# Edge-thick silicon films from silylene diffusion between wafers

**Lecturer:** Silane in a stacked-wafer reactor builds film by two routes. Silane reacting directly on the surface gives a growth rate $R_s$, taken as the same at every radius. Silane also decomposes in the gas to silylene, SiH₂, which reaches the wafers by diffusion. We ask when the second route makes the film thicker at the edge, and how the first affects the relative nonuniformity.

**Student:** Before any formula, what exactly are you assuming?

**Lecturer:** These are the premises for the gap between two coaxial wafers:

1. The wafers have radius $W$ and are separated by a gas gap $H$. The state is steady, isothermal and axisymmetric, and no gas flows through the gap.
2. Silylene is dilute and diffuses with constant coefficient $D$. Its number concentration $c(r)$ is represented by one value across the gap at each radius $r$.
3. The gas produces silylene at a uniform net rate $G$ per unit volume, independent of $c$.
4. Each of the two facing surfaces consumes silylene at the rate $kc$ per unit area, where $k$ is the wall reaction velocity.
5. At the wafer edge the concentration is $c(W)=c_e$.
6. Each consumed silylene adds one silicon atom to a film holding $n_{\rm Si}$ silicon atoms per unit volume.

## The balance on a ring

**Student:** Then where does the wall reaction enter? It is a boundary condition, not a volume reaction.

**Lecturer:** It enters through a balance on a ring that spans the whole gap, from $r$ to $r+dr$. The outward diffusive flux is $-D\,dc/dr$ and crosses an area $2\pi rH$. The net diffusive gain of the ring is therefore

$$2\pi HD\,\frac{d}{dr}\!\left(r\frac{dc}{dr}\right)dr .$$

The gas produces $2\pi rH\,G\,dr$. The ring touches two surfaces, each of area $2\pi r\,dr$, so the loss is $2\cdot kc\cdot 2\pi r\,dr$. In the steady state, gain plus production equals loss. Division by $2\pi rH\,dr$ gives

$$\frac{D}{r}\frac{d}{dr}\!\left(r\frac{dc}{dr}\right)+G-\frac{2k}{H}\,c=0 .$$

The factor 2 counts the two surfaces, and $1/H$ is the ratio of one surface's area to the gas volume.

**Student:** What if diffusion from the edge never arrives?

**Lecturer:** Then the derivative term vanishes, and production balances wall loss at

$$c_\infty=\frac{GH}{2k}.$$

Subtract this value by writing $u=c-c_\infty$, and scale the radius with

$$x=\frac{\phi r}{W},\qquad \phi^2=\frac{2kW^2}{DH}.$$

Since $d/dr=(\phi/W)\,d/dx$, the diffusion term becomes $D(\phi^2/W^2)(u''+u'/x)$, with primes for $d/dx$. Its prefactor equals $2k/H$, which cancels against the loss term:

$$u''+\frac{u'}{x}-u=0 .$$

## Choosing the solution

**Student:** A second-order equation has two solutions. You can't just pick the convenient one.

**Lecturer:** The two are the modified Bessel functions $I_0(x)$ and $K_0(x)$. To find the regular one, insert $u=\sum_j a_j x^{2j}$. The first two terms of the equation turn $a_jx^{2j}$ into $4j^2a_jx^{2j-2}$, so matching powers requires $4j^2a_j=a_{j-1}$. With $a_0=1$,

$$I_0(x)=\sum_{j=0}^{\infty}\frac{(x^2/4)^j}{(j!)^2}.$$

The other solution obeys $x\,K_0'(x)\to-1$ as $x\to0$. A multiple of it would carry a finite diffusive flow through an arbitrarily small circle around the axis. Production and wall loss inside that circle both tend to zero with its radius, because $K_0$ diverges only logarithmically. Nothing could balance the flow, so the coefficient of $K_0$ is zero.

What remains is $u=A\,I_0(\phi r/W)$. The edge condition gives $A=(c_e-c_\infty)/I_0(\phi)$, and hence

$$\boxed{c(r)=\frac{GH}{2k}+\left[c_e-\frac{GH}{2k}\right]\frac{I_0(\phi r/W)}{I_0(\phi)}}$$

Every coefficient in the series for $I_0$ is positive, so $I_0$ rises with $r$. The concentration therefore rises toward the edge if $c_e>c_\infty$ and falls toward it if $c_e<c_\infty$.

**Student:** So "edge-thick" is put in by hand through $c_e$?

**Lecturer:** Its sign can be derived with one more premise. Let the gas outside the stack, counted per gap, have volume $V$, reacting surface $A_o$ and uniform concentration $c_e$, with the same $G$ and $k$. Let it exchange silylene with the gap alone. The flow into the gap is

$$2\pi WHD\left.\frac{dc}{dr}\right|_{W}=B\,(c_e-c_\infty),\qquad B=2\pi HD\,\phi\,\frac{I_1(\phi)}{I_0(\phi)}>0,$$

where $I_1=I_0'$. The outside balance is $GV=kA_oc_e+B(c_e-c_\infty)$. Subtract $kA_oc_\infty=GA_oH/2$ from both sides and solve:

$$c_e-c_\infty=\frac{G\,(V-A_oH/2)}{kA_o+B}.$$

The edge is thick when $V/A_o>H/2$, that is, when the outside gas has more volume per reacting surface than the gap has.

**Student:** Does the boxed profile conserve silylene over the whole wafer?

**Lecturer:** Integrate the wall loss over both surfaces. From the equation for $I_0$, $(xI_1)'=xI_0$, so $\int_0^\phi xI_0\,dx=\phi I_1(\phi)$. This gives

$$\int_0^W 2kc\,2\pi r\,dr=2\pi kW^2c_\infty+4\pi kW^2(c_e-c_\infty)\frac{I_1(\phi)}{\phi I_0(\phi)} .$$

The first term is $\pi W^2HG$, the production in the gap. With $2kW^2=\phi^2DH$, the second is $B(c_e-c_\infty)$, the flow through the edge. The account closes.

## One concentration across the gap

**Student:** I still object to premise 2. The walls consume silylene, so the concentration must dip there.

**Lecturer:** It does, and the dip can be derived. Let $z$ be the height from the midplane and define $b=kH/(2D)$. Far from the edge, diffusion across the gap with source $G$ gives

$$c(z)=\frac{GH}{2k}+\frac{G}{2D}\left(\frac{H^2}{4}-z^2\right).$$

At $z=H/2$ the flux to the wall is $GH/2$, which equals $k$ times the wall concentration, as required. The midplane exceeds the wall by $GH^2/(8D)$, a fraction $b/2$ of the wall value.

The part coming from the edge has no source. The product $\cos(qz)\,I_0(qr)$ solves its diffusion equation, because the $z$ term contributes $-q^2$ and the radial term $+q^2$. The wall condition $-D\,\partial c/\partial z=kc$ at $z=H/2$ requires

$$\beta\tan\beta=b,\qquad \beta=\frac{qH}{2}.$$

For the lowest root, $\beta^2/b\to1$ as $b\to0$. Then $q^2W^2=4\beta^2W^2/H^2$ tends to $4bW^2/H^2=\phi^2$. Premise 2 is thus the limit of small $b$.

## From concentration to film

**Student:** And now phosphine ruins the uniformity by making more silylene?

**Lecturer:** That isn't needed. By premise 6 the silylene route adds $kc/n_{\rm Si}$ to the growth rate:

$$R(r)=R_s+\frac{k\,c(r)}{n_{\rm Si}} .$$

Because $I_0(0)=1$, the difference between edge and centre is

$$\Delta R=R(W)-R(0)=\frac{k}{n_{\rm Si}}\,(c_e-c_\infty)\left[1-\frac{1}{I_0(\phi)}\right].$$

The surface rate has cancelled.

**Student:** Then suppressing $R_s$ changes nothing!

**Lecturer:** It leaves the absolute difference unchanged. The relative nonuniformity is

$$S=\frac{\Delta R}{R(0)},\qquad \frac{\partial S}{\partial R_s}=-\frac{\Delta R}{R(0)^2}.$$

For an edge-thick film this derivative is negative, so a smaller $R_s$ gives a larger $S$. Suppose phosphine reduces $R_s$ to $\theta R_s$, with $0<\theta<1$, and leaves $G$, $k$, $D$, $c_e$ and $n_{\rm Si}$ unchanged. Then

$$\frac{S_{\rm doped}}{S_{\rm undoped}}=\frac{R_s+kc(0)/n_{\rm Si}}{\theta R_s+kc(0)/n_{\rm Si}}>1 .$$

Under these assumptions, phosphine magnifies the relative nonuniformity by reducing the uniform surface contribution.

## Undoped growth in numbers

**Student:** Show me the undoped case, where $R_s$ is supposed to hide all this.

**Lecturer:** Take a model reactor with $W$ = 75 mm, $H$ = 5 mm and a deposition time of 3000 s. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $D$ | 0.2 m²/s |
| $k$ | 10 m/s |
| $G$ | 3 × 10¹³ cm⁻³ s⁻¹ |
| $c_e$ | 4 × 10¹⁰ cm⁻³ |
| $R_s$ | 0.15 nm/s |
| $n_{\rm Si}$ | 5 × 10²² cm⁻³ |

The gap balance gives $c_\infty$ = 7.50 × 10⁹ cm⁻³, below $c_e$, so the film is edge-thick. The profile parameter is $\phi$ = 10.6, and the radial scale $W/\phi$ is 7.07 mm.

**Student:** And your single concentration across the gap?

**Lecturer:** Here $b$ = 0.125. The lowest root of $\beta\tan\beta=b$ gives $qW$ = 10.4, which differs from $\phi$ by 2.0 %. Multiplying the two parts of $R(r)$ by the deposition time gives the thicknesses:

| $r/W$ | Silylene part (nm) | Whole film (nm) |
|---|---|---|
| 0 | 4.50 | 454.5 |
| 1/2 | 4.64 | 454.6 |
| 4/5 | 7.12 | 457.1 |
| 9/10 | 11.63 | 461.6 |
| 1 | 24.00 | 474.0 |

**Student:** The silylene part is strongly edge-thick, but the whole film barely shows it.

**Lecturer:** The silylene part at the edge is 5.33 times that at the centre. Yet even at the edge it is less than a tenth of the 450 nm laid down by the surface route. The whole film is therefore thicker at the edge by $S$ = 4.29 % of its centre thickness.

The film thickness relative to its centre value, $R(r)/R(0)$, is plotted against radius for four surface rates $R_s$, with all other parameters held at the values above. At the undoped rate of 0.15 nm/s the profile is nearly flat. As $R_s$ falls, the same absolute difference stands out more strongly, until at $R_s=0$ the edge is 5.33 times as thick as the centre.

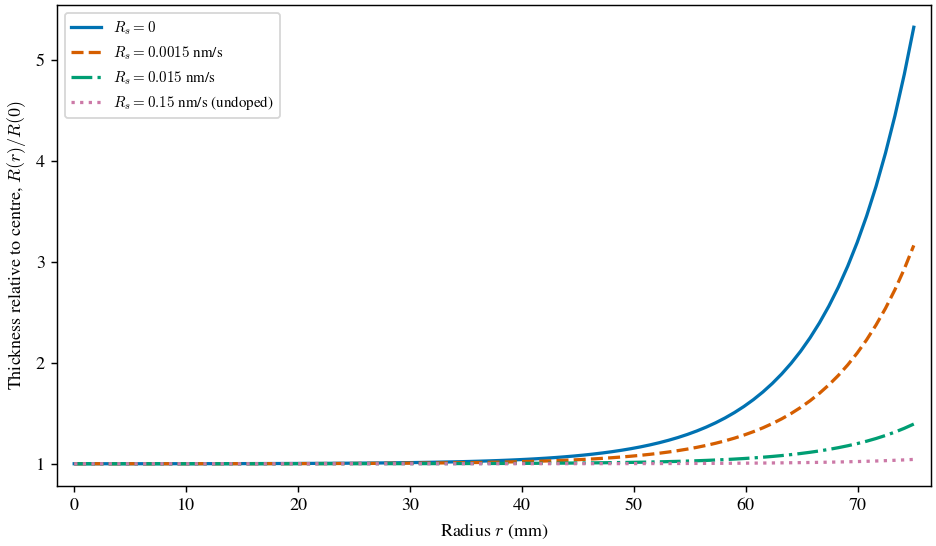

